# Hourglass bands in $2_1$ and $3_1$ chains: limits and scaling

## 1. Premises and conventions

- One spinful electron on a chain with time reversal $\Theta$, $\Theta^2=-1$. Repeat length $c$; $k$ is the wavenumber times $c$.
- Screw $S$: rotation by $2\pi/N$ about the chain with shift $c/N$. A full turn gives $-1$ on spin 1/2. A translation by $c$ has eigenvalue $e^{-ik}$. Hence
$$S^N=-e^{-ik}.$$
- Write the eigenvalue of $S$ as $e^{-i\theta}$. Then $N\theta=k+\pi \pmod{2\pi}$.
- $\Theta$ commutes with $S$ and is antiunitary, so it maps $\theta\to-\theta$.
- A glide $g$ with half a translation also obeys $g^2=-e^{-ik}$, because a mirror squares to $-1$ on spin 1/2. On a glide-invariant line whose ends $k=0,\pi$ are time-reversal-invariant, every symmetry statement for $N=2$ carries over.

## 2. Connectivity

**$N=2$.** The eigenvalues are $\pm ie^{-ik/2}$.

- $k=0$: values $\pm i$. Conjugation exchanges them, so Kramers pairs are $(+i,-i)$.
- $k=\pi$: values $\pm1$. Conjugation keeps them, so pairs are $(+1,+1)$ or $(-1,-1)$.

Take a set of bands separated by gaps from all others, with $n_\pm$ bands of each label. These counts are constant on $0<k<\pi$. The end $k=0$ demands $n_+=n_-$; the end $k=\pi$ demands both even. The set has $4,8,\dots$ bands.

For four bands, let $e^{1}_\pm\le e^{2}_\pm$ be the energies with label $\pm$. At $k=0$ the doublets are $e^1_+=e^1_-=E_A$ and $e^2_+=e^2_-=E_B$. At $k=\pi$ they are $e^1_+=e^2_+=P_+$ and $e^1_-=e^2_-=P_-$. Let $E_A<E_B$ and $P_+>P_-$. Then $e^1_+-e^2_-$ runs from $E_A-E_B<0$ to $P_+-P_->0$, so it vanishes in between. This is the neck of the hourglass. Different labels forbid mixing there. For $P_+<P_-$ exchange the labels. If $E_A=E_B$ or $P_+=P_-$, a fourfold degeneracy sits at that end.

**$N=3$.** Label $\theta_j=(k+\pi+2\pi j)/3$, $j=0,1,2$.

- $k=0$: $j=0$ pairs with $2$, and $1$ with itself.
- $k=\pi$: $j=0$ pairs with $1$, and $2$ with itself.

So $n_0=n_2$, $n_0=n_1$, and all are even. An isolated set has $6,12,\dots$ bands.

## 3. Model chains and dimensionless groups

One $s$-like orbital per site, $N$ sites per repeat, $t,\lambda>0$. The forward hop in fixed spin axes is
$$A=-t+i\lambda\sigma_z ,$$
with $\sigma_z$ along the chain. It respects $\Theta$ and $S$. Define
$$J=\sqrt{t^2+\lambda^2},\qquad \varphi=\arctan(\lambda/t).$$
For spin $s=\pm1$ the hop is $-Je^{-is\varphi}$, and a Bloch wave with phase $K_j=(k+2\pi j)/N$ per site has
$$E_{j,s}=-2J\cos(K_j+s\varphi).$$

For $N=2$ add a hop over one full repeat, $\mp i\mu\sigma_x$ on the two sublattices, $\mu\ge0$. It respects $S$ and $\Theta$ but destroys conservation of $\sigma_z$. In the screw basis
$$H(\theta)=-2\lambda\cos\theta-2t\sigma_z\sin\theta+2\mu\sigma_x\sin2\theta .$$
With $\theta=(k+\pi)/2$ and $\theta+\pi$, the four bands are
$$E=\pm2\lambda\sin\tfrac k2\pm2\cos\tfrac k2\sqrt{t^2+4\mu^2\sin^2\tfrac k2},$$
the two signs being independent. The doublets lie at $\pm2t$ for $k=0$ and at $\pm2\lambda$ for $k=\pi$.

**Dimensional analysis.** The energies $t,\lambda,\mu$ with $c$ and $\hbar$ leave two groups, $u=\lambda/t$ and $m=\mu/t$:
$$k_*=F(u,m),\qquad v_*=\frac{tc}{\hbar}\,G(u,m),$$
for neck position and neck speed. Changing all energies by one factor leaves $k_*$ fixed.

## 4. The $2_1$ neck

On $0<k<\pi$ two bands meet when $\lambda\sin\frac k2=\cos\frac k2\sqrt{t^2+4\mu^2\sin^2\frac k2}$, at $E=0$. With $x=\sin^2(k_*/2)$,
$$4\mu^2x^2+(\lambda^2+t^2-4\mu^2)x-t^2=0 .$$
The left side is $-t^2$ at $x=0$ and $\lambda^2$ at $x=1$. For $\mu>0$ the product of the roots is negative, so one root lies in $(0,1)$:
$$x=\frac{t}{2\mu}\left(\sqrt{1+s_*^2}-s_*\right),\qquad s_*=\frac{\lambda^2+t^2-4\mu^2}{4\mu t}.$$

**$\mu=0$.** Then $\tan(k_*/2)=t/\lambda$, so $k_*=\pi-2\varphi$.

- $u\ll1$: $\pi-k_*=2u-\frac23u^3+\dots$
- $u\gg1$: $k_*=2/u-\frac{2}{3u^3}+\dots$

The crossing bands have slopes $\pm J$ in $k$, so $v_*=Jc/\hbar$.

**Small $\mu$, fixed $u$.** The quadratic gives $x=\frac1{1+u^2}+\frac{4m^2u^2}{(1+u^2)^3}+\dots$. Dividing the shift by $dx/dk=\frac12\sin k$ yields
$$k_*=2\arctan\frac1u+\frac{4m^2u}{(1+u^2)^2}+\dots$$

**Small $\lambda$, fixed $m$.** Put $p=\pi-k_*$ and $M=1+4m^2$. The neck condition is $\tan^2\frac p2\,(1+4m^2\cos^2\frac p2)=u^2$. Iteration gives $\tan^2\frac p2=\frac{u^2}{M}+\frac{4m^2u^4}{M^3}+\dots$, hence
$$p=\frac{2u}{\sqrt M}-\frac{2(1-2m^2)}{3M^{5/2}}u^3+\dots$$
The two terms of $M$ are equal at $\mu=t/2$. This is the crossover from $p\simeq2\lambda/t$ to $p\simeq\lambda/\mu$.

**Large $\mu$, fixed $t,\lambda$.** Here $1-x=\frac{\lambda^2}{4\mu^2}\left(1-\frac{t^2}{4\mu^2}\right)+\dots$, so
$$p=\frac\lambda\mu\left[1+\frac{\lambda^2-3t^2}{24\mu^2}+\dots\right].$$

**Midpoint.** Setting $x=\frac12$ in the quadratic gives $k_*=\pi/2$ on the curve
$$\lambda^2=t^2+2\mu^2 .$$
Larger $\lambda$ moves the neck towards $k=0$, smaller $\lambda$ towards $k=\pi$.

## 5. Small $t$: a square-root crossover

Keep $\lambda,\mu>0$ fixed and let $t\to0$. Put $D=\lambda^2-4\mu^2$ and $r=\lambda^2/4\mu^2$. Expanding the quadratic about its root at $t=0$ gives three laws:

- $\lambda>2\mu$: $\quad x=\dfrac{t^2}{D}-\dfrac{\lambda^2t^4}{D^3}+\dots$, so $k_*\propto t$.
- $\lambda=2\mu$: $\quad x=\dfrac{t}{2\mu}-\dfrac{t^2}{8\mu^2}+\dots$, so $k_*\simeq\sqrt{2t/\mu}$.
- $\lambda<2\mu$: $\quad x=1-r+\dfrac{r\,t^2}{4\mu^2(1-r)}+\dots$, so $k_*$ stays finite.

The function $\sqrt{1+s_*^2}-s_*$ joins them. Its change of form lies at $|s_*|\sim1$, which for $t\ll\mu$ means $\lambda\simeq2\mu\pm t$.

Numbers for a model $2_1$ chain with assumed $t=$ 0.01 eV and $\mu=$ 0.1 eV, at three assumed values of $\lambda$:

| $\lambda$ (eV) | $s_*$ | $k_*/\pi$, closed form | $k_*/\pi$, two terms of $x$ |
|---|---|---|---|
| 0.1 | −7.47 | 0.6673 | 0.6673 |
| 0.2 | 0.0250 | 0.1418 | 0.1417 |
| 0.4 | 30.0 | 0.01837 | 0.01837 |

The middle row lies inside $|s_*|<1$, the others outside.

Towards small $t$ the curves fan out into the three laws: level for $\lambda<2\mu$, falling as $\sqrt t$ at $\lambda=2\mu$, and falling as $t$ for $\lambda>2\mu$. Plotted on logarithmic axes is the closed form of $k_*/\pi$ against $t$, with $\mu=$ 0.1 eV held fixed and one value of $\lambda$ for each curve. The two curves with $\lambda$ just below and just above $2\mu$ stay close to the square-root law at larger $t$ and leave it as $t$ decreases.

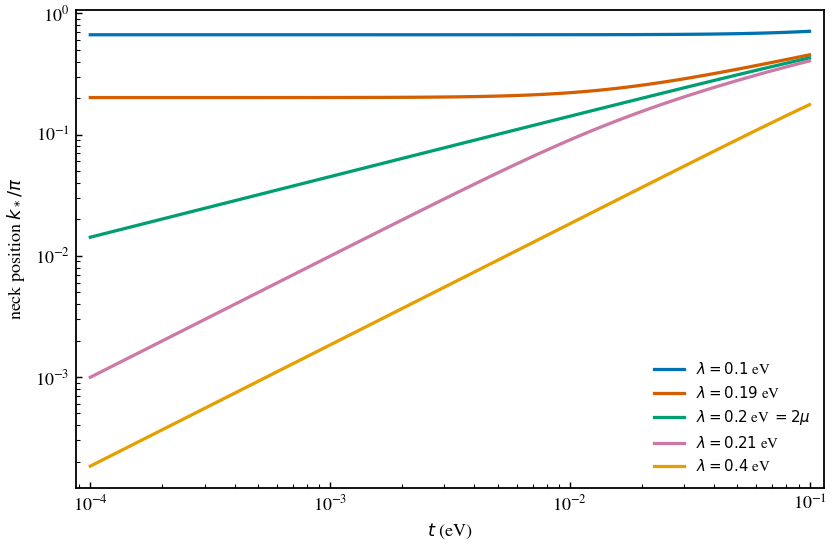

## 6. The $3_1$ necks

Two bands of equal spin and different $j$ cross when $K_j+s\varphi=-(K_{j'}+s\varphi)$ modulo $2\pi$. This gives
$$k=-3s\varphi \pmod{\pi}.$$
Bands of opposite spin meet at $k=0,\pi$, apart from the values of $\varphi$ at which whole bands coincide. In $0<\varphi<\pi/2$ that happens at $\varphi=\pi/3$.

**$0<\lambda<\sqrt3\,t$.** There are two necks in $0<k<\pi$:
$$k_1=3\varphi,\quad E=+J;\qquad k_2=\pi-3\varphi,\quad E=-J.$$
At each neck the slopes are $\pm J/\sqrt3$, so $v_*=Jc/(\sqrt3\,\hbar)$.

- $u\ll1$: $k_1=\pi-k_2=3u-u^3+\dots$
- The two positions coincide at $\varphi=\pi/6$, that is $\lambda=t/\sqrt3$; their energies remain different.
- $\lambda=(\sqrt3-\epsilon)t$ with $0<\epsilon\ll1$: $k_2=\pi-k_1=\frac34\epsilon+\frac{3\sqrt3}{16}\epsilon^2+\dots$

**$\lambda>\sqrt3\,t$.** The necks are at $3\varphi-\pi$ with $E=-J$ and at $2\pi-3\varphi$ with $E=+J$. For $u\gg1$,
$$k=\frac\pi2\mp\left(\frac3u-\frac1{u^3}+\dots\right).$$

The chains thus differ at large $\lambda/t$. With $\mu=0$ the $2_1$ neck runs to $k=0$; both $3_1$ necks run to $k=\pi/2$.

## 7. Breaking the screw

Add site energies $\Delta\cos(2\pi n/N)$, $\Delta>0$, at $\mu=0$. They couple states whose $\theta$ differs by $2\pi/N$.

**$2_1$.** Each spin has two levels $\pm\varepsilon$ coupled by $\Delta$. With $q=k-k_*$ for $s=+1$ and $q=k+k_*$ for $s=-1$,
$$E=\pm\sqrt{4J^2\sin^2(q/2)+\Delta^2}.$$
The splitting at the neck is $2\Delta$. For $\Delta\ll J$ the crossover from gapped to linear dispersion lies at $|q|\simeq\Delta/J$.

**$3_1$, neck at $E=+J$.** The three levels $-2J,J,J$ are coupled pairwise by $\Delta/2$. The odd combination of the upper two has energy $J-\Delta/2$. The even one is pushed up by the level at $-2J$, to $J+\Delta/2+\Delta^2/6J+\dots$. The splitting is
$$\Delta+\frac{\Delta^2}{6J}+\dots$$

## 8. The two chains side by side

Both model chains have assumed $t=$ 0.5 eV, $\lambda=$ 0.05 eV, $c=$ 0.6 nm and $\Delta=$ 5 meV, with $\mu=0$. Then $J=$ 0.5025 eV and $\lambda/t=$ 0.100. All rows except the last refer to $\Delta=0$.

| Quantity | $2_1$ | $3_1$ |
|---|---|---|
| Smallest isolated set of bands | 4 | 6 |
| Necks in $0<k<\pi$ | 1 | 2 |
| Neck energy (eV) | 0 | $\pm$ 0.5025 |
| $\pi-k$ of the neck nearest $\pi$ | 0.1993 | 0.2990 |
| Same, leading term $N\lambda/t$ | 0.2000 | 0.3000 |
| Same distance divided by $c$ (nm$^{-1}$) | 0.332 | 0.498 |
| Neck speed (m/s) | 4.58 × 10⁵ | 2.64 × 10⁵ |
| Splitting at the neck (meV) | 10.00 | 5.008 |

The $3_1$ splitting is that of the neck at $+J$, to second order in $\Delta$. At equal $t$, $\lambda$ and $c$, with $\mu=0$ and $\lambda<t/\sqrt3$, the distance of the nearest neck to $k=\pi$ is $N\varphi$, while the speed falls by the factor $\sqrt3$ from $2_1$ to $3_1$.